# Appendix: Misclassification probability in reactant screening

**Conventions.** Hydrogen fluoride can convert hafnium dioxide in two ways that differ in the state of the fluoride product:

$$\text{(1)}\quad \mathrm{HfO_2(s)+4\,HF(g)\to HfF_4(s)+2\,H_2O(g)}$$

$$\text{(2)}\quad \mathrm{HfO_2(s)+4\,HF(g)\to HfF_4(g)+2\,H_2O(g)}$$

Reaction 1 is called self-limiting, because its fluoride stays on the surface as a solid. Reaction 2 is called etching, because its fluoride leaves as a gas. Their true reaction free energies at the chosen temperature and partial pressures are $G_1$ and $G_2$, both per formula unit of $\mathrm{HfO_2}$. The true gap is

$$D=G_2-G_1 .$$

The true class is "self-limiting" for $D>0$ and "etching" for $D<0$. The class ranks the two reactions against each other; it does not state whether either free energy is negative. The case $D=0$ has no class and is excluded.

A calculation returns $G_1+\varepsilon_1$ and $G_2+\varepsilon_2$. The errors are treated as random variables with mean zero, standard deviations $s_1,s_2>0$ and correlation coefficient $r$, where $-1\le r\le 1$. The standard normal density and distribution function are

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(t)\,dt .$$

## Problem 1: When is the class wrong?

Express the computed gap through $D$ and the errors, and state the condition for a wrong class. Which species of the two reactions enter the true gap?

**Solution.** Subtracting the two computed free energies gives the computed gap

$$d=(G_2+\varepsilon_2)-(G_1+\varepsilon_1)=D+\delta,\qquad \delta=\varepsilon_2-\varepsilon_1 .$$

The class is wrong when $d$ and $D$ have opposite signs. For $D>0$ this means $\delta<-D$. For $D<0$ it means $\delta>-D=|D|$. In both cases the error of the gap must point against the gap and exceed it in size. A large error in $G_1$ does no harm if $G_2$ carries nearly the same error.

Written with chemical potentials $\mu$, the free energies are

$$G_1=\mu_{\mathrm{HfF_4(s)}}+2\mu_{\mathrm{H_2O}}-\mu_{\mathrm{HfO_2}}-4\mu_{\mathrm{HF}},$$

$$G_2=\mu_{\mathrm{HfF_4(g)}}+2\mu_{\mathrm{H_2O}}-\mu_{\mathrm{HfO_2}}-4\mu_{\mathrm{HF}} .$$

The oxide, the hydrogen fluoride and the water cancel in the difference:

$$D=\mu_{\mathrm{HfF_4(g)}}-\mu_{\mathrm{HfF_4(s)}} .$$

The gap is the free energy of sublimation of the fluoride at the chosen partial pressure of its vapour.

## Problem 2: How large is the error of the gap?

Find the mean and the variance of $\delta$. For which errors does the variance vanish?

**Solution.** The mean of $\delta$ is the difference of two zero means, hence zero. The variance is therefore the mean of $\delta^2$. With $\langle\cdot\rangle$ for the mean,

$$s^2=\langle(\varepsilon_2-\varepsilon_1)^2\rangle=\langle\varepsilon_1^2\rangle+\langle\varepsilon_2^2\rangle-2\langle\varepsilon_1\varepsilon_2\rangle .$$

The definition of the correlation coefficient gives $\langle\varepsilon_1\varepsilon_2\rangle=r s_1s_2$, so

$$s^2=s_1^2+s_2^2-2r s_1s_2 .$$

Completing the square shows how the variance can vanish:

$$s^2=(s_1-s_2)^2+2(1-r)s_1s_2 .$$

Neither term can be negative. Their sum is zero precisely when $s_1=s_2$ and $r=1$. The two errors are then equal with probability one, and the computed gap is the true gap.

This step has used means, variances and the correlation. It has not used the shape of the error distribution.

## Problem 3: What is the distribution of the gap error?

Let the errors be jointly Gaussian. Show that $\delta$ is Gaussian with variance $s^2$.

**Solution.** Take two independent standard normal variables $X$ and $Y$ and set

$$\varepsilon_1=s_1X,\qquad \varepsilon_2=s_2\left(rX+\sqrt{1-r^2}\,Y\right).$$

The variances are $s_1^2$ and $s_2^2\,(r^2+1-r^2)=s_2^2$, and the covariance is $rs_1s_2$. A jointly Gaussian pair is fixed in distribution by its means, variances and covariance, so this construction represents the errors. It gives

$$\delta=aX+bY,\qquad a=rs_2-s_1,\qquad b=s_2\sqrt{1-r^2} .$$

The coefficients satisfy

$$a^2+b^2=r^2s_2^2-2rs_1s_2+s_1^2+s_2^2-r^2s_2^2=s^2 .$$

For $s>0$ define the rotated coordinate $U=(aX+bY)/s$. The joint density of $X$ and $Y$ is $e^{-(X^2+Y^2)/2}/(2\pi)$. It depends on the distance from the origin alone, so a rotation leaves it unchanged. Hence $U$ is again a standard normal variable, and

$$\delta=sU .$$

For $s=0$ both coefficients vanish and $\delta=0$.

## Problem 4: What is the probability of a wrong class?

(a) Derive the misclassification probability for jointly Gaussian errors. (b) Show by an example that it does not suffice for each error to be Gaussian by itself. (c) What changes if both free energies are quoted per molecule of $\mathrm{HF}$?

**Solution.** (a) Let $s>0$. For $D>0$ the class is wrong when $sU<-D$, which has probability $\Phi(-D/s)$. For $D<0$ it is wrong when $sU>|D|$. The density of $U$ is even, so this probability is $\Phi(-|D|/s)$. Both cases give

$$\boxed{P=\Phi\!\left(-\frac{|D|}{s}\right),\qquad s^2=s_1^2+s_2^2-2rs_1s_2}$$

For $s=0$ the computed gap equals $D$ and $P=0$, which is also the limit of the formula as $s\to0$. For $s>0$ and $|D|\to0$ the probability tends to $1/2$, the value for a coin toss.

(b) Let $\varepsilon_1$ be Gaussian with standard deviation $s_1$. Let $\varepsilon_2=K\varepsilon_1$, where $K$ is $+1$ or $-1$ with equal probability, independently of $\varepsilon_1$. Then $\varepsilon_2$ is Gaussian with the same standard deviation. The covariance is $\langle K\rangle\langle\varepsilon_1^2\rangle=0$, so $r=0$. For $K=+1$ the errors cancel and the class is right. For $K=-1$ the gap error is $-2\varepsilon_1$, with standard deviation $2s_1$. The misclassification probability is

$$P_K=\tfrac12\,\Phi\!\left(-\frac{|D|}{2s_1}\right).$$

It tends to $1/4$ as $|D|\to0$, whereas the boxed formula tends to $1/2$. The pair is not jointly Gaussian, and the boxed formula does not hold for it. Joint normality is thus a premise of the result.

(c) Each reaction consumes four molecules of $\mathrm{HF}$. The new normalisation divides $G_1$, $G_2$ and both errors by 4, so $D$ and $s$ are also divided by 4. Their ratio and $P$ stay the same. The argument requires that both reactions be normalised alike.

## Problem 5: What does correlation do, and how much is needed?

Keep $D$, $s_1$ and $s_2$ fixed. (a) Find how $P$ changes with $r$. (b) Find the correlation needed to keep $P$ at or below a tolerated value $P_t$, where $0<P_t<1/2$.

**Solution.** (a) For $s>0$ the chain rule needs two derivatives. From the boxed formula and from the variance,

$$\frac{\partial P}{\partial s}=\frac{|D|}{s^2}\,\varphi\!\left(\frac{|D|}{s}\right),\qquad \frac{\partial s}{\partial r}=-\frac{s_1s_2}{s} .$$

Their product is

$$\frac{\partial P}{\partial r}=-\frac{|D|\,s_1s_2}{s^3}\,\varphi\!\left(\frac{|D|}{s}\right)<0 .$$

A higher correlation lowers the misclassification probability. If a positive correlation is ignored by setting $r=0$, the probability comes out too high. If a negative one is ignored, it comes out too low. The extremes follow from $s=s_1+s_2$ at $r=-1$ and $s=|s_1-s_2|$ at $r=1$.

(b) Let $z_t>0$ be defined by $\Phi(-z_t)=P_t$. Since $P$ rises with $s$, the condition $P\le P_t$ is equivalent to $s\le|D|/z_t$. Inserting the variance and solving for $r$ gives

$$r\ge r_t=\frac{s_1^2+s_2^2-D^2/z_t^2}{2s_1s_2} .$$

If $r_t>1$, no correlation reaches the tolerance. If $r_t\le-1$, every correlation does. For a given $s$ the same condition sets the smallest gap that can be classified within the tolerance:

$$|D|\ge D_t=z_t s .$$

## Problem 6: Where does the correlation come from?

Let the computed chemical potentials of the five species have independent Gaussian errors with mean zero. Their standard deviations are $\sigma_{\mathrm o}$ for $\mathrm{HfO_2}$, $\sigma_{\mathrm f}$ for $\mathrm{HF}$, $\sigma_{\mathrm w}$ for $\mathrm{H_2O}$, $\sigma_{\mathrm s}$ for solid $\mathrm{HfF_4}$ and $\sigma_{\mathrm g}$ for gaseous $\mathrm{HfF_4}$. Find $s_1$, $s_2$, $r$ and $s$.

**Solution.** Both reactions contain the same error $\eta_c$ from the oxide, the hydrogen fluoride and the water. An error in one chemical potential enters with its stoichiometric coefficient, and the variance with the square of that coefficient:

$$\sigma_c^2=\sigma_{\mathrm o}^2+16\,\sigma_{\mathrm f}^2+4\,\sigma_{\mathrm w}^2 .$$

With $\eta_{\mathrm s}$ and $\eta_{\mathrm g}$ for the errors of the two fluoride states,

$$\varepsilon_1=\eta_c+\eta_{\mathrm s},\qquad \varepsilon_2=\eta_c+\eta_{\mathrm g} .$$

These are linear combinations of independent Gaussian variables, so the pair is jointly Gaussian and the premise of Problem 3 is met. The variances add, and the covariance is the variance of the shared part:

$$s_1^2=\sigma_c^2+\sigma_{\mathrm s}^2,\qquad s_2^2=\sigma_c^2+\sigma_{\mathrm g}^2,\qquad r=\frac{\sigma_c^2}{s_1s_2} .$$

Inserting these into the variance of the gap error gives

$$s^2=2\sigma_c^2+\sigma_{\mathrm s}^2+\sigma_{\mathrm g}^2-2\sigma_c^2=\sigma_{\mathrm s}^2+\sigma_{\mathrm g}^2 .$$

The shared error has dropped out. A better value for $\mathrm{HF}$ reduces $s_1$ and $s_2$, but it also reduces the shared variance, and $P$ does not change. To lower $P$ at a given gap, one must reduce the errors of the two fluoride states.

If the correlation is ignored, the variance becomes $s_1^2+s_2^2$, which exceeds $s^2$ by $2\sigma_c^2$.

## Problem 7: How does the vapour pressure of the product enter?

At temperature $T$ the true gap is $D_0>0$ when the partial pressure of $\mathrm{HfF_4}$ is $p_0$. Treat the vapour as an ideal gas and the chemical potential of the solid as independent of $p$. Find $D$ and $P$ at another partial pressure $p$, and the range of pressures in which $P$ exceeds $P_t$.

**Solution.** At constant temperature the chemical potential of the vapour obeys $d\mu=v\,dp$, where $v=k_BT/p$ is the volume per molecule. Integration from $p_0$ to $p$ gives

$$D(p)=D_0+k_BT\ln\frac{p}{p_0} .$$

The partial pressures of $\mathrm{HF}$ and $\mathrm{H_2O}$ do not appear, because their chemical potentials cancel in the gap. The gap changes sign at

$$p_\times=p_0\,e^{-D_0/k_BT},\qquad\text{so that}\qquad D(p)=k_BT\ln\frac{p}{p_\times} .$$

Above $p_\times$ the true class is self-limiting, and below it the true class is etching.

Let $T$ and $p$ be known. The pressure term is then the same in the true and in the computed gap, so it adds no error and $s$ keeps its value. Hence

$$P(p)=\Phi\!\left(-\frac{k_BT\,|\ln(p/p_\times)|}{s}\right).$$

The condition $P>P_t$ means $k_BT\,|\ln(p/p_\times)|<z_ts$, or

$$p_\times e^{-z_ts/k_BT}<p<p_\times e^{\,z_ts/k_BT} .$$

On a logarithmic pressure scale this uncertain band is centred on the change of class. Its width is $2z_ts/k_BT$ in the natural logarithm.

## Problem 8: HF on hafnium dioxide with a small gap

At 500 K and a partial pressure $p_0$ of $\mathrm{HfF_4}$ the true gap is $D_0=$ 0.2 eV per formula unit, so the true class is self-limiting. The species errors of the computed free energies are assumed as follows.

| Species | Assumed standard deviation (eV) |
|---|---|
| $\mathrm{HfO_2}$ (s) | 0.10 |
| $\mathrm{HF}$ (g) | 0.03 |
| $\mathrm{H_2O}$ (g) | 0.04 |
| $\mathrm{HfF_4}$ (s) | 0.10 |
| $\mathrm{HfF_4}$ (g) | 0.08 |

(a) Find the misclassification probability, and compare it with the value obtained when the correlation is ignored. (b) Is a tolerance of $P_t=$ 0.05 met? (c) How do the class and its reliability change with the partial pressure of $\mathrm{HfF_4}$?

**Solution.** The results belong to this error model, since they rest on the assumed standard deviations.

(a) The shared error has $\sigma_c=$ 0.175 eV. With the fluoride errors added, Problem 6 gives

- $s_1=$ 0.202 eV for the self-limiting reaction,
- $s_2=$ 0.193 eV for the etching reaction,
- $r=$ 0.791 for their correlation,
- $s=$ 0.128 eV for the gap.

The gap is 1.56 standard deviations wide, and the boxed formula gives

$$P=\Phi(-D_0/s)=\;$$ 0.0592.

With $r=0$ the standard deviation of the gap error would be 0.279 eV and the probability 0.237. Ignoring the correlation thus overstates the risk by a factor of 4.00.

(b) The tolerance corresponds to $z_t=$ 1.64. The smallest gap that meets it is $D_t=z_ts=$ 0.211 eV, which is larger than $D_0$, so the tolerance is not met. At the same $s_1$ and $s_2$ the correlation would have to reach $r_t=$ 0.8113, against the actual 0.7906. A better value for $\mathrm{HF}$, $\mathrm{H_2O}$ or $\mathrm{HfO_2}$ does not help, by Problem 6. The combined error of the two fluoride states has to fall from 0.1281 eV to $D_0/z_t=$ 0.1216 eV.

Both curves start at 1/2 for a vanishing gap, but the one with the correlation falls faster as the gap widens. They show the misclassification probability against $|D|$ at fixed $s_1=$ 0.202 eV and $s_2=$ 0.193 eV, once with $r=$ 0.791 and once with $r=0$. With the correlation the tolerance is reached at $D_t$, just to the right of $D_0$, whereas for $r=0$ it would take a gap of 0.459 eV.

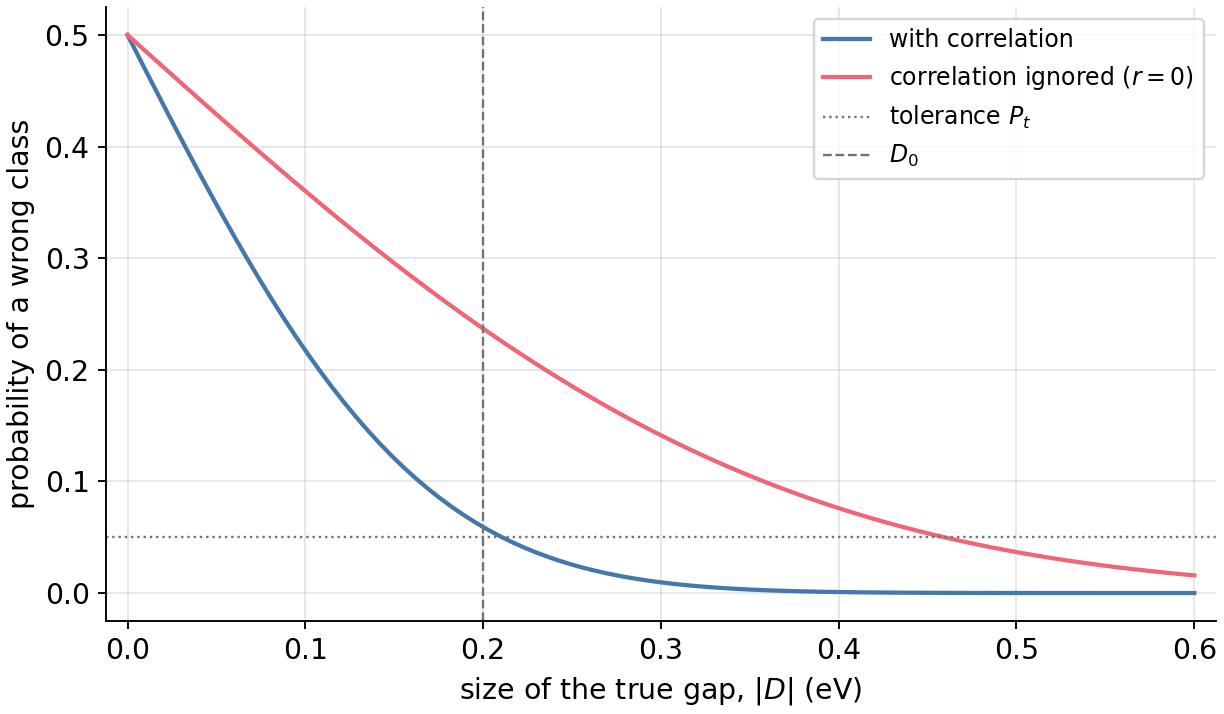

(c) The thermal energy is $k_BT=$ 0.0431 eV. Problem 7 gives the following values.

| $p/p_0$ | True gap (eV) | True class | Probability of wrong class |
|---|---|---|---|
| 1 | 0.2 | self-limiting | 0.0592 |
| 0.1 | 0.101 | self-limiting | 0.216 |
| 0.001 | −0.0976 | etching | 0.223 |

The class changes at $p_\times/p_0=$ 0.00964. Lowering the pressure from $p_0$ first makes the computed class less reliable, because the gap shrinks towards zero. Below $p_\times$ the gap grows again with the opposite sign, and the probability of a wrong class falls.

The tolerance is exceeded for $p/p_0$ between 7.26 × 10⁻⁵ and 1.28. The reference pressure lies inside this band, in agreement with part (b). Raising the partial pressure of $\mathrm{HfF_4}$ to 1.28 times $p_0$ brings the self-limiting class to the tolerance. Lowering it to 7.26 × 10⁻⁵ times $p_0$ does the same for the etching class. Between these pressures, the computed sign of the gap does not settle the class within the chosen tolerance.